# Water permeation through a squeezed O-ring

**The question.** An etch chamber is sealed against humid air by a perfluoroelastomer O-ring of length $l$ = 1 m and cord diameter $d$ = 4 mm. The flanges compress the cord to a height $h=d(1-s)$, with squeeze $s$ = 0.2. Seal and gas are at $T_0$ = 300 K, the outside water partial pressure is $p_o$ = 1500 Pa, and the chamber's pumping speed for water is $S$ = 0.5 m³/s. How does the steady water load $Q$ respond when one condition changes at a time?

**What the permeability means.** Amounts of gas are counted as $pV$ products at $T_0$, so $Q$ is in Pa m³/s. Each species dissolves independently by Henry's law, $c=Kp$, and diffuses by Fick's law, $J=-D\,\partial_x c$, with $D$ and $K$ independent of concentration and strain. The permeability is $P=DK$. The seal is represented by a model elastomer with assumed $D$ = 2 × 10⁻¹¹ m²/s and $K$ = 2, giving $P$ = 4.0 × 10⁻¹¹ m²/s. All numerical results belong to this model.

**Where the square comes from.** Take $d\ll l$, so that the ring is a straight strip. The flanges are impermeable, the contacts do not leak, and the side faces are free. Replace the cross-section by a rectangle of height $h$ and unchanged area $\pi d^2/4$. Its width, the diffusion path, is

$$w=\frac{\pi d^2}{4h}=\frac{\pi d}{4(1-s)}.$$

The steady profile is linear, so $J=P\,\Delta p/w$, where $\Delta p=p_o-p_i$ and $p_i$ is the water partial pressure inside. This flux crosses a window of area $lh$:

$$Q=Pl\,\Delta p\,\frac hw=\frac4\pi Pl\,\Delta p\,(1-s)^2\equiv C\,\Delta p .$$

The seal's conductance is $C$ = 3.26 × 10⁻¹¹ m³/s.

**A faster pump.** Lowering $p_i$ raises $\Delta p$, but by no more than $p_i$ itself. The balance $C(p_o-p_i)=Sp_i$ gives

$$p_i=\frac{Cp_o}{C+S},$$

or 9.78 × 10⁻⁸ Pa. Doubling $S$ nearly halves this pressure, while the load rises by the fraction $C/(2S+C)$ = 3.3 × 10⁻¹¹. From here on we set $p_i=0$; the reference load is $Q_0=Cp_o$.

**A thicker cord at fixed squeeze.** Window and path grow in proportion, so the load should stay the same, and $d$ indeed cancels from $Q$. The cancellation holds for other cross-sections too. Magnifying any shape by $\lambda$, with the same boundary values, divides the gradients of the steady solution by $\lambda$ and multiplies the exposed boundary by $\lambda$.

**What the diameter does change.** A longer path should delay the arrival of water. Expose a dry ring at $t=0$, with $c=Kp_o$ at $x=0$ and $c=0$ at $x=w$. Multiplying $\partial_t c=D\,\partial_x^2c$ by $x$ and integrating by parts gives

$$\frac{d}{dt}\int_0^w xc\,dx=Pp_o-wJ_w,$$

where $J_w$ is the flux into the chamber. The integral grows from zero to $Kp_ow^2/6$. The amount delivered per unit area therefore approaches $(Pp_o/w)(t-t_L)$, with the time lag

$$t_L=\frac{w^2}{6D}=\frac{\pi^2d^2}{96D(1-s)^2}.$$

Doubling $d$ at fixed squeeze quadruples the lag.

**More squeeze.** The window narrows and the path lengthens. Both lower the load, each through one factor $1-s$, so $\partial\ln Q/\partial s=-2/(1-s)$. Raising $s$ to 0.3 multiplies $Q$ by 0.766, a fall of 23.4 %.

**A thicker cord in the same gap.** Now $h$ is fixed. The window stays the same and the added material lengthens the path, so the load must fall. Substituting $1-s=h/d$ gives $Q\propto d^{-2}$. A cord of 4.4 mm has a squeeze of 0.273 and multiplies $Q$ by 0.826.

A thicker cord leaves the load unchanged at fixed squeeze but lowers it in a fixed gap, as the plot of $Q$ against $d$ shows for $s$ = 0.2 and for $h$ = 3.2 mm, with $l$, $p_o$ and $T_0$ at their reference values. The curves cross at the reference cord, $d$ = 4 mm. Along the level line window and path grow together; along the other only the path grows, and $Q$ falls as $d^{-2}$.

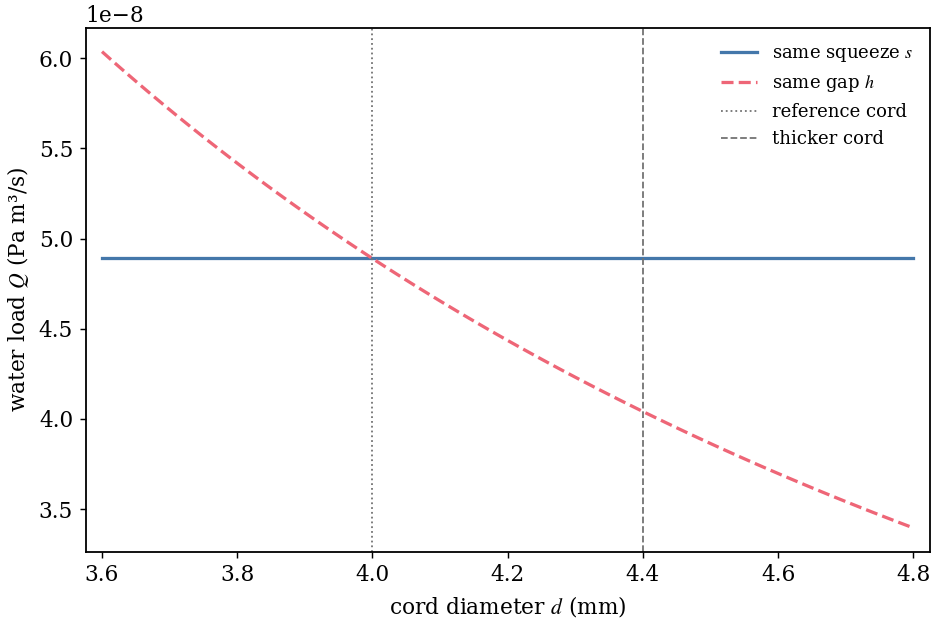

**Drier air.** Water is driven by its own partial pressure, so its load falls in proportion to $p_o$. A purge that lowers $p_o$ to 15 Pa multiplies $Q$ by 0.010, even at unchanged total pressure.

**A warmer seal.** Let $D\propto e^{-E_D/RT}$ and $K\propto e^{-H_s/RT}$, with $R$ the gas constant and assumed values $E_D$ = 40 kJ/mol and $H_s$ = −10 kJ/mol. Heating speeds diffusion and lowers solubility. Since $E_D+H_s>0$, diffusion wins. At fixed $p_o$ and geometry,

$$\frac{Q}{Q_0}=\exp\left[\frac{E_D+H_s}{R}\left(\frac1{T_0}-\frac1T\right)\right].$$

At 350 K, $D$ is multiplied by 9.88, $K$ by 0.564 and the load by 5.57. The steady solution does not depend on the initial water content, so after a bakeout and cooling to $T_0$ the load returns to $Q_0$.

**The changes side by side.**

| Change | $Q$ (Pa m³/s) | $Q/Q_0$ | $t_L$ (h) |
|---|---|---|---|
| None | 4.89 × 10⁻⁸ | 1 | 35.7 |
| $d$ doubled, same $s$ | 4.89 × 10⁻⁸ | 1 | 143 |
| $s$ = 0.3 | 3.74 × 10⁻⁸ | 0.766 | 46.6 |
| $d$ = 4.4 mm, same gap | 4.04 × 10⁻⁸ | 0.826 | 52.3 |
| $p_o$ = 15 Pa | 4.89 × 10⁻¹⁰ | 0.010 | 35.7 |
| Seal at 350 K | 2.73 × 10⁻⁷ | 5.57 | 3.61 |